Dear colleague,

Your flip-chip dies pass bump inspection one at a time, under a rule with two phases. In the first phase every die is inspected until $i$ dies in a row have been good. In the second phase a random fraction $f$ of the dies is inspected until a defective die is found, and then the first phase begins again. If a die is defective with probability $p$, the long-run inspected fraction is
\begin{equation}
F=\frac{f}{f+(1-f)(1-p)^i},
\label{eq:F}
\end{equation}
and, if every defective die that is found is replaced by a good one, the long-run defective fraction of the outgoing dies, called the average outgoing quality, is
\begin{equation}
A=p\,(1-F).
\label{eq:A}
\end{equation}
I derive both results from stated premises. From them follow the worst outgoing quality that any constant $p$ can produce, and the value of $f$ that holds it at a chosen limit.

\section*{Premises and conventions}

A die counts as defective if at least one of its bumps is outside specification. I call the first phase screening and the second phase sampling, and I write $q=1-p$. The premises are these.

\begin{enumerate}
\item Each incoming die is defective with the same probability $p$, where $0<p<1$, independently of all other dies.
\item Inspection classifies every inspected die correctly.
\item The run length $i$ is a positive integer. Screening starts with a count of zero. A good die raises the count by one, a defective die resets it to zero, and screening ends when the count reaches $i$.
\item During sampling each die is selected for inspection with probability $f$, where $0<f\le 1$. The selections are independent of one another and of the condition of the dies.
\item The defective die that ends sampling is counted as part of the sampling phase. Screening resumes with the next die.
\item A defective die that is found is replaced by a good die. A die that is not inspected goes out as it came in.
\end{enumerate}

The inspected fraction refers to incoming dies, so the replacement dies add nothing to the inspection count.

\section*{From long runs to a single cycle}

Let a cycle consist of one screening phase, with $U$ dies, and the sampling phase that follows it, with $V$ dies. Its length is $T=U+V$. Each new cycle starts with a count of zero and uses new dies and new random selections. The cycles are therefore independent and have the same distribution.

The mean length of a cycle is finite. To see this for screening, divide the dies into successive blocks of $i$. Each block consists of good dies alone with probability $q^i$, and screening has ended by the close of the first such block. The mean number of blocks up to and including that one is $1/q^i$, so
\begin{equation}
E[U]\le \frac{i}{q^i}<\infty .
\end{equation}
During sampling, a die ends the phase if it is both selected and defective. By independence this has probability $fp>0$ for each die, so $V$ has a geometric distribution with finite mean.

Now let $R_c$ be the number of dies of some kind in cycle $c$, for instance the inspected ones, and let $T_c$ be the length of that cycle. Among the first $n$ dies, let $R(n)$ be the number of that kind and $K$ the number of completed cycles. For $K\ge 1$ the count $R(n)$ lies between the totals of $K$ and of $K+1$ cycles, and so does $n$. Hence
\begin{equation}
\frac{\sum_{c=1}^{K}R_c}{\sum_{c=1}^{K+1}T_c}
\le \frac{R(n)}{n}\le
\frac{\sum_{c=1}^{K+1}R_c}{\sum_{c=1}^{K}T_c}.
\label{eq:sandwich}
\end{equation}
Each cycle is finite with probability one, so $K\to\infty$ as $n\to\infty$. Since $0\le R_c\le T_c$, the mean of $R_c$ is finite too. Divide numerators and denominators in \eqref{eq:sandwich} by $K$ and apply the strong law of large numbers. Because $(K+1)/K\to 1$, both bounds tend to the same value, and with probability one
\begin{equation}
\lim_{n\to\infty}\frac{R(n)}{n}=\frac{E[R]}{E[T]}.
\label{eq:renewal}
\end{equation}
A long-run fraction is thus a ratio of two means over one cycle. It remains to find these means.

\section*{The screening phase}

Let $m_k$ be the mean number of dies still to be inspected in screening when the count stands at $k$. Then $m_i=0$ and $E[U]=m_0$. The next die costs one inspection. With probability $q$ it moves the count to $k+1$, and with probability $p$ it moves the count back to zero. Therefore
\begin{equation}
m_k=1+p\,m_0+q\,m_{k+1},\qquad k=0,1,\ldots,i-1 .
\label{eq:step}
\end{equation}
Insert the equation for $m_1$ into the one for $m_0$, then the equation for $m_2$, and continue to $m_i=0$. Each insertion brings one more factor $q$, so
\begin{equation}
m_0=(1+p\,m_0)\sum_{k=0}^{i-1}q^k=(1+p\,m_0)\,\frac{1-q^i}{p}.
\end{equation}
The last step is the finite geometric sum with $1-q=p$. Since $m_0$ is finite, its terms may be collected on the left:
\begin{equation}
m_0\left[1-(1-q^i)\right]=\frac{1-q^i}{p},
\end{equation}
and hence
\begin{equation}
E[U]=\frac{1-q^i}{p\,q^i}.
\label{eq:U}
\end{equation}
For $i=1$ this gives $1/q$, the mean number of dies up to and including the first good one, as it must. All these dies are inspected.

\section*{The sampling phase}

Each die ends sampling with probability $fp$, so the geometric distribution gives
\begin{equation}
E[V]=\frac{1}{fp}.
\label{eq:V}
\end{equation}
Let $s$ be the mean number of dies inspected in this phase. The first die is inspected with probability $f$. With probability $1-fp$ the phase goes on, and the process is then in the same situation as at its start. Thus
\begin{equation}
s=f+(1-fp)\,s,\qquad\text{so}\qquad s=\frac{1}{p}.
\label{eq:s}
\end{equation}
The value does not contain $f$. A smaller $f$ spreads the inspections over more dies, while the mean number of inspections needed to meet a defective die stays at $1/p$.

Let $w$ be the mean number of defective dies that escape in one sampling phase. The first die escapes as a defective if it is defective and not selected, which has probability $(1-f)p$. The same argument as before gives
\begin{equation}
w=(1-f)p+(1-fp)\,w,\qquad\text{so}\qquad w=\frac{1-f}{f}.
\label{eq:w}
\end{equation}
Here $p$ has cancelled. If $p$ is larger, a larger share of the uninspected dies is defective, but sampling ends sooner in the same proportion.

\section*{The inspected fraction}

One cycle contains on average
\begin{equation}
E[U]+s=\frac{1-q^i}{p\,q^i}+\frac{1}{p}=\frac{1}{p\,q^i}
\label{eq:insp}
\end{equation}
inspected dies, by \eqref{eq:U} and \eqref{eq:s}. Its mean length is, by \eqref{eq:U} and \eqref{eq:V},
\begin{equation}
E[T]=\frac{1-q^i}{p\,q^i}+\frac{1}{fp}
=\frac{f(1-q^i)+q^i}{f\,p\,q^i}
=\frac{f+(1-f)q^i}{f\,p\,q^i}.
\label{eq:T}
\end{equation}
The ratio \eqref{eq:renewal} of these means is
\begin{equation}
F=\frac{1}{p\,q^i}\cdot\frac{f\,p\,q^i}{f+(1-f)q^i}
=\frac{f}{f+(1-f)q^i},
\end{equation}
which is \eqref{eq:F}.

For $f<1$, the power $q^i$ falls as $p$ rises, so $F$ rises strictly with $p$. It tends to $f$ as $p\to 0$ and to 1 as $p\to 1$. The rule therefore moves inspection effort towards poor incoming quality without being told the value of $p$. Of all inspections, the share made in screening is $E[U]$ divided by \eqref{eq:insp}, which equals $1-q^i$.

\section*{A second route to the same fraction}

The result can also be obtained from the balance of a Markov chain. Let its states be the screening counts $0,1,\ldots,i-1$ and the sampling state $S$, each taken just before a die arrives. Let $\pi_k$ and $\pi_S$ be their stationary probabilities. A count $k\ge 1$ is reached from the count $k-1$ by a good die, so $\pi_k=q\,\pi_{k-1}$ and
\begin{equation}
\pi_k=q^k\pi_0 .
\end{equation}
The state $S$ is entered from the count $i-1$ by a good die and left with probability $fp$. In the stationary state entries balance exits:
\begin{equation}
fp\,\pi_S=q\,\pi_{i-1}=q^i\pi_0 .
\end{equation}
The probabilities add up to one, so
\begin{equation}
\pi_0\left[\frac{1-q^i}{p}+\frac{q^i}{fp}\right]=1,
\qquad
\pi_S=\frac{q^i}{f+(1-f)q^i}.
\label{eq:piS}
\end{equation}
A die goes uninspected if it arrives during sampling and is not selected. Hence $1-F=(1-f)\pi_S$, and
\begin{equation}
F=1-\frac{(1-f)q^i}{f+(1-f)q^i}=\frac{f}{f+(1-f)q^i},
\end{equation}
in agreement with the cycle argument. In addition, $\pi_S$ is the long-run fraction of dies that arrive while the line is in sampling.

\section*{The outgoing quality}

Every defective die found in screening or sampling is replaced, so the outgoing defectives of a cycle are the $w$ escapes of its sampling phase. Replacement leaves the number of outgoing dies equal to the number of incoming dies. With \eqref{eq:renewal}, \eqref{eq:w} and \eqref{eq:T},
\begin{equation}
A=\frac{w}{E[T]}
=\frac{1-f}{f}\cdot\frac{f\,p\,q^i}{f+(1-f)q^i}
=p\,\frac{(1-f)q^i}{f+(1-f)q^i}=p\,(1-F),
\end{equation}
which is \eqref{eq:A}. The uninspected dies thus contain the incoming defective fraction $p$, although the rule reacts to defectives. The reason is that the decision to inspect a die depends on earlier dies and on a random selection, and both are independent of the condition of that die.

The replacement premise enters through the denominator. Suppose instead that defective dies are removed and nothing takes their place. The inspected dies make up a fraction $F$ of the incoming ones. Each die is defective with probability $p$ independently of the decision to inspect it, so the removed dies make up a fraction $pF$. The escapes are unchanged, and the outgoing defective fraction becomes
\begin{equation}
A_{\mathrm{rem}}=\frac{p\,(1-F)}{1-pF}.
\label{eq:rem}
\end{equation}
This is larger than $A$ when $f<1$, because the same number of escapes is spread over fewer outgoing dies.

\section*{Selecting every $k$th die}

Suppose that your handler selects every $k$th die in sampling, counted from the start of the phase, instead of making random selections. Put $f=1/k$ with $k$ a positive integer. The number $N$ of inspected dies up to the first defective among them is geometric with mean $1/p$, and the phase contains $kN$ dies. Its mean length is $k/p=1/(fp)$, as in \eqref{eq:V}. The $(k-1)N$ uninspected dies are independent of $N$, so the mean number of escapes is
\begin{equation}
(k-1)\,E[N]\,p=k-1=\frac{1-f}{f},
\end{equation}
as in \eqref{eq:w}. All the means that enter $F$ and $A$ are the same, and so are $F$ and $A$. This rests on the first premise, which makes the dies independent of their position in the sequence.

\section*{The worst incoming quality}

Let $0<f<1$ from here on. The outgoing quality $A$ tends to zero both as $p\to 0$, because few defectives arrive, and as $p\to 1$, because $F\to 1$. It has a maximum between. To find it, write $D=f+(1-f)q^i$, so that $A=p(1-f)q^i/D$, and differentiate the logarithm with $dq/dp=-1$:
\begin{equation}
\frac{1}{A}\frac{dA}{dp}
=\frac{1}{p}-\frac{i}{q}+\frac{i(1-f)q^{i-1}}{D}
=\frac{1}{p}-\frac{i}{q}\left[1-\frac{(1-f)q^i}{D}\right].
\end{equation}
The bracket equals $F$, and therefore
\begin{equation}
\frac{dA}{dp}=\frac{A}{p\,q}\,\bigl(1-p-i\,pF\bigr).
\label{eq:slope}
\end{equation}
The factor before the parenthesis is positive. Since $F$ rises with $p$, the parenthesis falls strictly, from 1 as $p\to 0$ to $-i$ as $p\to 1$. It has one zero $p^*$, where $A$ changes from rising to falling. The maximum thus lies at the single solution of
\begin{equation}
i\,p^*F(p^*)=1-p^* .
\label{eq:pstar}
\end{equation}
Insert $F(p^*)=(1-p^*)/(i\,p^*)$ into \eqref{eq:A}. The maximum, called the average outgoing quality limit, is
\begin{equation}
A_L=p^*-\frac{1-p^*}{i}=\frac{(i+1)p^*-1}{i}.
\label{eq:AL}
\end{equation}
For every constant $p$ the long-run outgoing defective fraction is at most $A_L$.

\section*{Choosing the sampling fraction}

You may wish to prescribe $A_L$, with $0<A_L<1$, and the run length $i$, and to ask for $f$. Equation \eqref{eq:AL} gives
\begin{equation}
p^*=\frac{1+i\,A_L}{1+i},
\label{eq:pd}
\end{equation}
and \eqref{eq:pstar} gives the inspected fraction $F^*=(1-p^*)/(i\,p^*)$ at this point. The condition $A_L>0$ means $p^*>1/(1+i)$, hence $F^*<1$. The condition $A_L<1$ means $p^*<1$, hence $F^*>0$. With $Q=(1-p^*)^i$, equation \eqref{eq:F} reads $F^*f+F^*(1-f)Q=f$. Collecting the terms in $f$ gives
\begin{equation}
f=\frac{F^*Q}{1-F^*+F^*Q},
\label{eq:fd}
\end{equation}
which lies between 0 and 1. With this $f$, the value \eqref{eq:pd} satisfies \eqref{eq:pstar}. Since that equation has a single solution, the maximum of $A$ is the prescribed $A_L$.

\section*{Numbers for a bump inspection step}

Take a model line with run length $i=$ 50 and sampling fraction $f=$ 0.1, and let the probability that a die has a bump defect be $p=$ 0.01, an assumed value. The results below belong to this model line.

The probability that 50 dies in a row are good is $q^i=$ 0.605. By \eqref{eq:U} a screening phase takes 65.3 dies on average, and by \eqref{eq:V} a sampling phase takes 1000. By \eqref{eq:insp} a mean of 165 dies are inspected per cycle, out of a mean cycle length of 1065 dies. The inspected fraction is their ratio,
\begin{equation}
F=\frac{f}{f+(1-f)q^i},
\end{equation}
with the value 15.5\,\%. With replacement of the defectives found, the outgoing defective fraction $A=p(1-F)$ is 0.845\,\%, compared with 1\,\% for the incoming dies.

For the same $i$ and $f$, equation \eqref{eq:pstar} puts the worst incoming defective fraction at $p^*=$ 4.08\,\%. There the rule inspects 47.1\,\% of the dies, and \eqref{eq:AL} gives the limit $A_L=$ 2.16\,\%. Whatever constant defect probability the bumping step delivers to this model line, the long-run outgoing defective fraction does not exceed that limit.

The incoming defective fraction $p$ is varied in the figure, with $i=$ 50 and $f=$ 0.1 held fixed, and the curve gives the outgoing defective fraction $A$ with replacement. It climbs to the limit $A_L$ at $p^*$ and falls again beyond it, where the growing inspected fraction outweighs the poorer incoming quality.

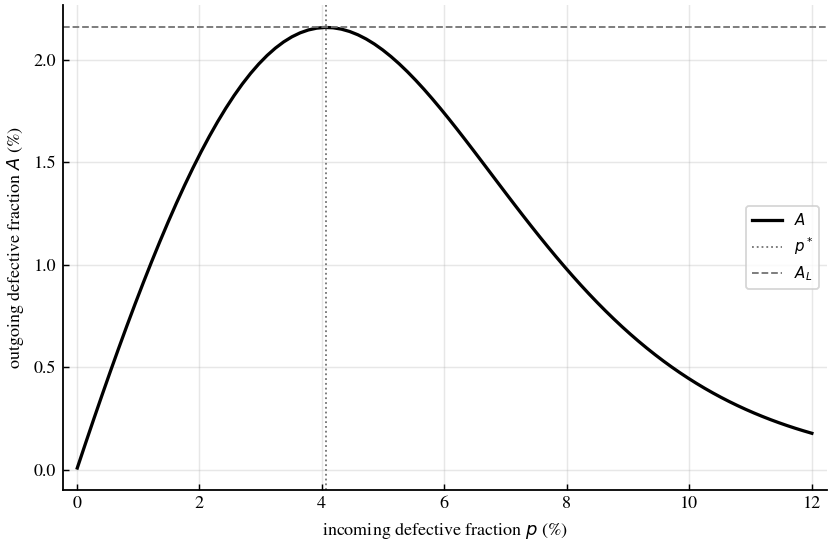

